# Too few terms, or a diverging series?

In a model transistor channel at 300 K, the number of occupied sideways modes at forward energy $E_x$ can be expanded in Boltzmann factors. The terms alternate in sign, and term $m$ has size $e^{m\eta}/\sqrt{m}$. Here $\eta=(\mu_S-E_x)/k_BT$, $\mu_S$ is the source Fermi level and $k_BT=25.85$ meV.

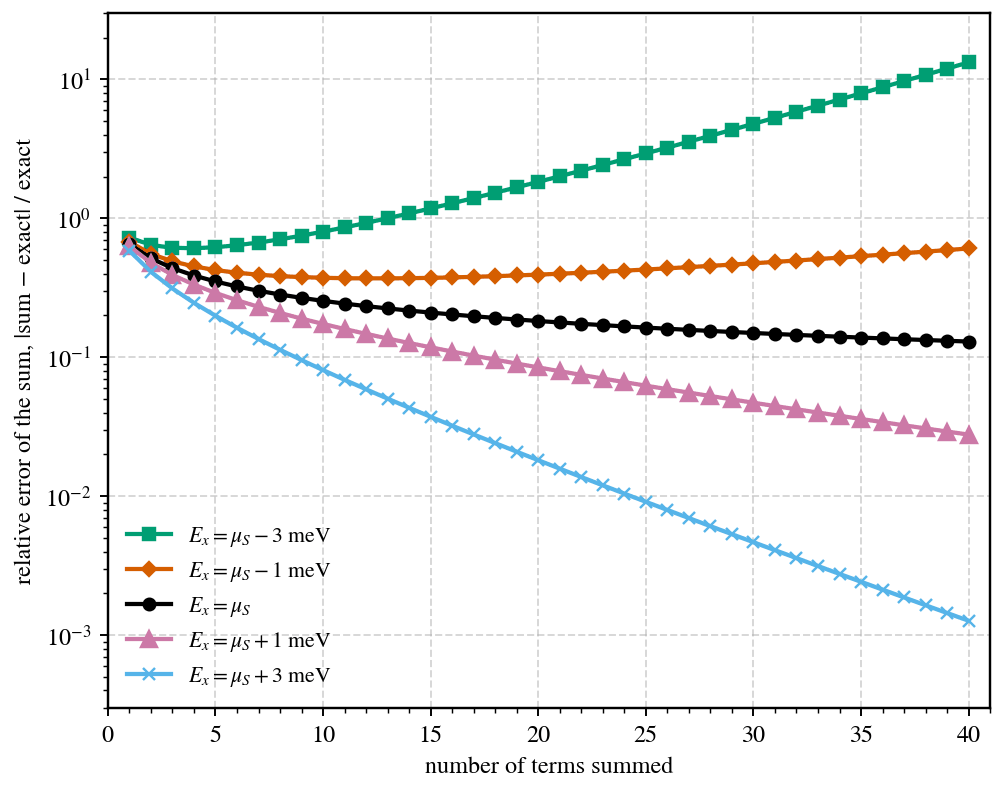

The horizontal axis counts the terms summed, from 1 to 40. The logarithmic vertical axis gives the relative error against the exact integral. Five curves start close together, near 0.6–0.7, and fan out:

- **Light blue crosses** (3 meV above $\mu_S$) fall to about 0.001.
- **Pink triangles** (1 meV above) fall to about 0.03.
- **Black circles** (at $\mu_S$) fall ever more slowly, to 0.13.
- **Orange diamonds** (1 meV below) sink into a shallow trough, then climb.
- **Teal squares** (3 meV below) turn upwards early and end above 10.

Below $\mu_S$ the terms eventually grow, so the series diverges. Ten terms can hide this: orange and pink are both still falling.

Suppose an inherited program's ten-term sum is poor, and its energy, 1 meV above or below $\mu_S$, went unrecorded. Did it stop too early, or does its series diverge? Run 40 terms and divide the size of the last by that of the 20th. Stopping early predicts 0.33; divergence predicts 1.5.